# Safe temperature margin for venting liquid carbon dioxide

## Statement

Two parallel walls of height $H$ and thickness $W$ stand a clear distance $d$ apart, clamped at their feet and free at their tops. Liquid fills the gap between them, and its surface tension follows

$$\gamma(T)=\gamma_0\left(1-\frac{T}{T_c}\right)^m,\qquad T<T_c,\quad m>0 .$$

Let $\theta<90^\circ$ be the contact angle and $E'$ the plane-strain modulus of the walls. Define the critical surface tension

$$\gamma_*=\frac{E'W^3d^2}{24\cos\theta\,H^4}$$

and suppose $\gamma_*<\gamma_0$. If the liquid is removed at a fixed temperature $T<T_c$, the walls stay apart throughout drying if and only if

$$T_c-T<\Delta T_*,\qquad \Delta T_*=T_c\left[\frac{E'W^3d^2}{24\,\gamma_0\cos\theta\,H^4}\right]^{1/m}.$$

For $T>T_c$ no meniscus forms, and capillarity sets no condition.

## Premises

1. The walls are long, so the problem is two-dimensional. They are linearly elastic and isotropic with Young's modulus $E$ and Poisson ratio $\nu$, and they bend as thin plates with small slopes. Strain along the wall is zero, which gives $E'=E/(1-\nu^2)$.
2. The pair is isolated: its outer faces bear the vapour pressure. The two walls bend towards each other by equal amounts.
3. The liquid pressure is uniform. Gravity, the forces of the contact lines on the walls, and the effect of wall slope on the meniscus are omitted.
4. Liquid leaves through the top meniscus, slowly enough that the system passes through stable equilibria. The meniscus is first held at the top edges, where its angle to the walls falls from $90^\circ$ to $\theta$. It then recedes into the gap at angle $\theta$.
5. The fluid is pure.

Survival means that the walls do not touch at any stage of this path.

## Proof

**Step 1: capillary pressure.** Let the meniscus stand at height $h\le H$, where each wall has moved inwards by $u$. The local gap is $d-2u$. Let $p$ be the amount by which the liquid pressure lies below the vapour pressure. Per unit length of wall, the vertical force balance on the meniscus is $p(d-2u)=2\gamma\cos\theta$, so

$$p=\frac{2\gamma\cos\theta}{d-2u}.$$

**Step 2: bending.** The pressure difference $p$ loads each wall inwards from $z=0$ to $z=h$. The bending moment per unit length at height $z$ is $p(h-z)^2/2$, and the second moment of area per unit length is $W^3/12$. The curvature of the wall is therefore

$$w''(z)=\frac{6p(h-z)^2}{E'W^3}.$$

The clamped foot gives $w(0)=w'(0)=0$. Integrating twice,

$$u=w(h)=\int_0^h(h-z)\,w''(z)\,dz=\frac{3ph^4}{2E'W^3},$$

$$w'(h)=\int_0^h w''(z)\,dz=\frac{2ph^3}{E'W^3}=\frac{4u}{3h}.$$

**Step 3: equilibrium.** Inserting the pressure from Step 1 into the deflection gives

$$u(d-2u)=\frac{3\gamma\cos\theta\,h^4}{E'W^3}.$$

For $0\le u\le d/2$ the left side has its maximum at $u=d/4$, where it equals $d^2/8$. Write $s=h/H$ and $q=\gamma/\gamma_*$. By the definition of $\gamma_*$, the right side is $q\,s^4d^2/8$. When $qs^4\le1$, the two roots are

$$u_\pm=\frac d4\left(1\pm\sqrt{1-qs^4}\right).$$

**Step 4: stability.** The pressure needed to hold a deflection $u$ is $ku$, with $k=2E'W^3/(3h^4)$. An equilibrium is stable if a small further deflection raises this pressure by more than it raises the capillary pressure. Using the equilibrium condition $2\gamma\cos\theta=ku(d-2u)$,

$$\frac{d}{du}\left[ku-\frac{2\gamma\cos\theta}{d-2u}\right]
=k-\frac{4\gamma\cos\theta}{(d-2u)^2}
=k\,\frac{d-4u}{d-2u}.$$

For an open gap this is positive exactly when $u<d/4$. The root $u_-$ is therefore stable for $qs^4<1$. At $qs^4=1$ the two roots merge and the derivative vanishes.

**Step 5: the condition is necessary.** Before the meniscus can recede, it must reach angle $\theta$ at the top edges. At that moment $h=H$ and $s=1$. If $q>1$, Step 3 has no solution with an open gap. If $q=1$, the solution is not stable by Step 4. The meniscus therefore cannot enter an open gap through stable equilibria, and survival requires $q<1$, that is, $\gamma<\gamma_*$.

**Step 6: the condition is sufficient.** Let $q<1$. While the meniscus is held at the top edges at an angle $\varphi$ between $90^\circ$ and $\theta$, Step 3 holds with $\cos\varphi$ in place of $\cos\theta$. Its right side then rises from zero to $qd^2/8$, which is below the maximum $d^2/8$. The deflection follows the stable root from zero to a value below $d/4$.

During recession, the part of the wall above the meniscus carries no load and stays straight. The inward displacement of the top is

$$u_{\rm top}=u_-+w'(h)(H-h)=u_-\,\frac{4/s-1}{3}.$$

For $0\le x\le1$, $1-\sqrt{1-x}\le x$. Hence $u_-\le qs^4d/4$, and

$$u_{\rm top}\le\frac{qd}{4}\,\frac{4s^3-s^4}{3}\le\frac{qd}{4}<\frac d4 .$$

The second inequality holds because $4s^3-s^4$ has derivative $4s^2(3-s)\ge0$ on $0\le s\le1$ and equals 3 at $s=1$. Both walls bend inwards monotonically with height, so their tops are the closest points. The gap there stays wider than $d/2$, and the walls do not touch.

**Step 7: temperature.** Steps 5 and 6 show that survival is equivalent to $\gamma(T)<\gamma_*$. Inserting the surface-tension law gives

$$\left(1-\frac{T}{T_c}\right)^m<\frac{\gamma_*}{\gamma_0}.$$

Both sides are positive and $m>0$, so taking the power $1/m$ preserves the inequality. Multiplication by $T_c$ gives the stated margin.

If the temperature varies during drying, it is sufficient that the lowest temperature reached while liquid remains in the gap satisfies the condition. The ratio $q$ then stays below 1, and the bounds of Step 6 hold at every stage.

**Step 8: above the critical temperature.** A pure fluid has no coexisting liquid and vapour at $T>T_c$. There is then no meniscus, and the capillary load is zero. This region can be reached from the liquid without crossing the coexistence curve: the pressure is raised above its critical value, the fluid is heated past $T_c$, and the pressure is released while $T>T_c$ is maintained. $\blacksquare$

## Numerical illustration

Consider a model of titanium nitride capacitor walls, approximated as plates with $H=$ 400 nm, $W=$ 10 nm and $d=$ 20 nm. The plane-strain modulus is assumed to be $E'=$ 400 GPa.

The fluid is a model for carbon dioxide with assumed parameters $T_c=$ 300 K, $\gamma_0=$ 0.08 N/m, $m=$ 1.26 and $\theta=$ 0. The results below belong to this model.

The critical surface tension is

$\gamma_*=$ 2.60 × 10⁻⁴ N/m,

and the temperature margin is

$\Delta T_*=$ 3.18 K.

Drying with a meniscus must therefore take place above $T_c-\Delta T_*=$ 296.8 K. Two venting temperatures below $T_c$ lie on opposite sides of this limit:

| Venting temperature | $\gamma$ | $\gamma/\gamma_*$ | Result |
|---|---|---|---|
| 298 K | 1.45 × 10⁻⁴ N/m | 0.557 | walls stay apart |
| 295 K | 4.60 × 10⁻⁴ N/m | 1.77 | walls touch |

At 298 K, each wall top has moved inwards by 1.67 nm when the meniscus begins to recede. This is below the stability limit $d/4=$ 5 nm.

The plot below shows the temperature at which each displacement $u$ is an equilibrium when the meniscus begins to recede, for the model fluid and walls with $H=$ 400 nm, $W=$ 10 nm and $d=$ 20 nm. The line at 298 K meets the curve twice, and the crossing to the left of $u=d/4$ is the stable one. The curve has its minimum at $T_c-\Delta T_*$, so the line at 295 K never meets it and no equilibrium with an open gap exists there.

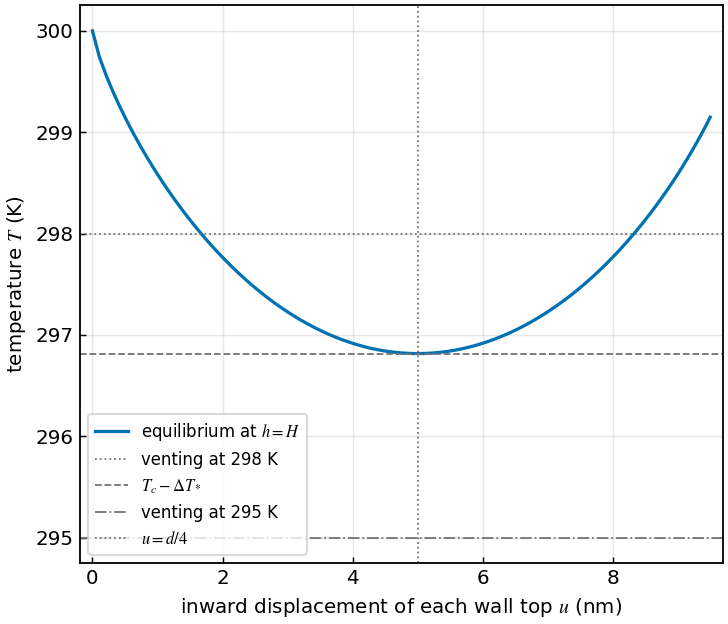

The margin scales as $H^{-4/m}$. Doubling the wall height at fixed $W$ and $d$ multiplies it by 0.111, which reduces it to 0.353 K.